# Allowed quantum metrics at fixed Berry curvature

When a crystal wave vector $k$ changes slightly, the quantum metric $g$ measures how far the occupied states move, and the Berry curvature $\Omega$ gives the phase per unit area around a small loop. Two inequalities link them: $\mathrm{tr}\,g\ge|\Omega|$ and $\det g\ge\Omega^2/4$. We tested both on a two-band square-lattice model, $H=\mathbf d\cdot\boldsymbol\sigma$ with $\mathbf d=(\sin k_xa,\ \sin k_ya,\ m+\cos k_xa+\cos k_ya)$, where $\boldsymbol\sigma$ are the Pauli matrices, $a$ is the lattice constant and the lower band is filled.

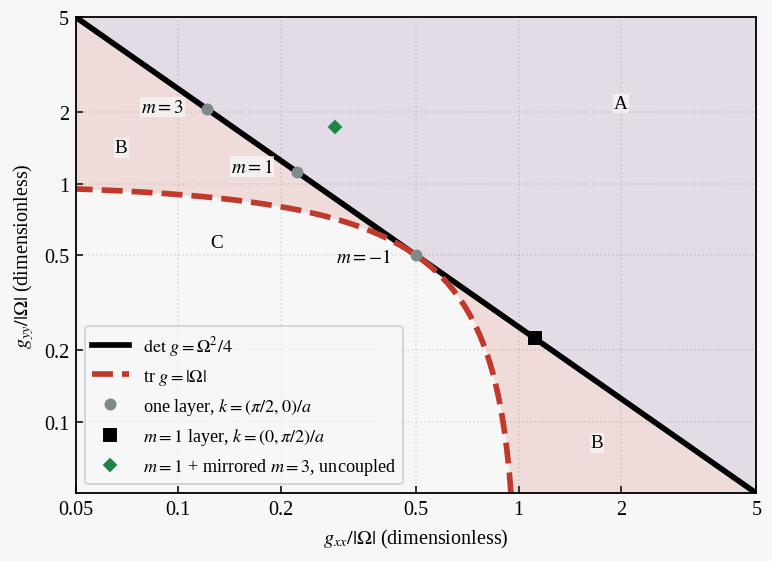

**Figure 1. Metric components relative to the curvature, for $g_{xy}=0$ and $\Omega\neq0$.** Both axes are logarithmic. Region A satisfies both bounds, B only the trace bound, C neither. Grey circles: single layers at $k=(\pi/2,0)/a$. Black square: the $m=1$ layer at $k=(0,\pi/2)/a$, where the two components are exchanged. Green diamond: uncoupled $m=1$ and mirrored $m=3$ layers at $k=(\pi/2,0)/a$, both lower bands filled. All points are evaluated exactly from the model.

Every single-layer point lies on the solid line, because a two-band model always gives $\det g=\Omega^2/4$. Only the position along the line is free. At the circles' wave vector, $g_{yy}/g_{xx}=1+(m+1)^2$: a step along $k_y$ turns $\mathbf d$ fully, while a step along $k_x$ partly just changes its length. This rule places new cases. For $m=-3$ the ratio is 5, so the layer must coincide with a circle already drawn, which the axes identify. The diamond leaves the line because the two layers' metrics add while their curvatures, opposite in sign, partly cancel. The product of its coordinates, read from the axes, is about twice the line's value of $1/4$.

Region B is excluded by a change of scale. Stretching one component of $k$ by a factor and shrinking the other by the same factor leaves $\Omega$ unchanged and slides a point parallel to the solid line. Any point in B can thus be brought to $g_{xx}=g_{yy}$, where it lies in C and violates the trace bound, which must hold in all such coordinates. Suppose a new calculation reports $g_{xx}/|\Omega|=0.10$ and $g_{yy}/|\Omega|=1.5$. The sum, 1.6, passes the trace test, but the product, 0.15, is below $1/4$. After rescaling, both components equal $\sqrt{0.15}\approx0.39$ and their sum is only 0.77. No set of quantum states can have these values, so the calculation contains an error.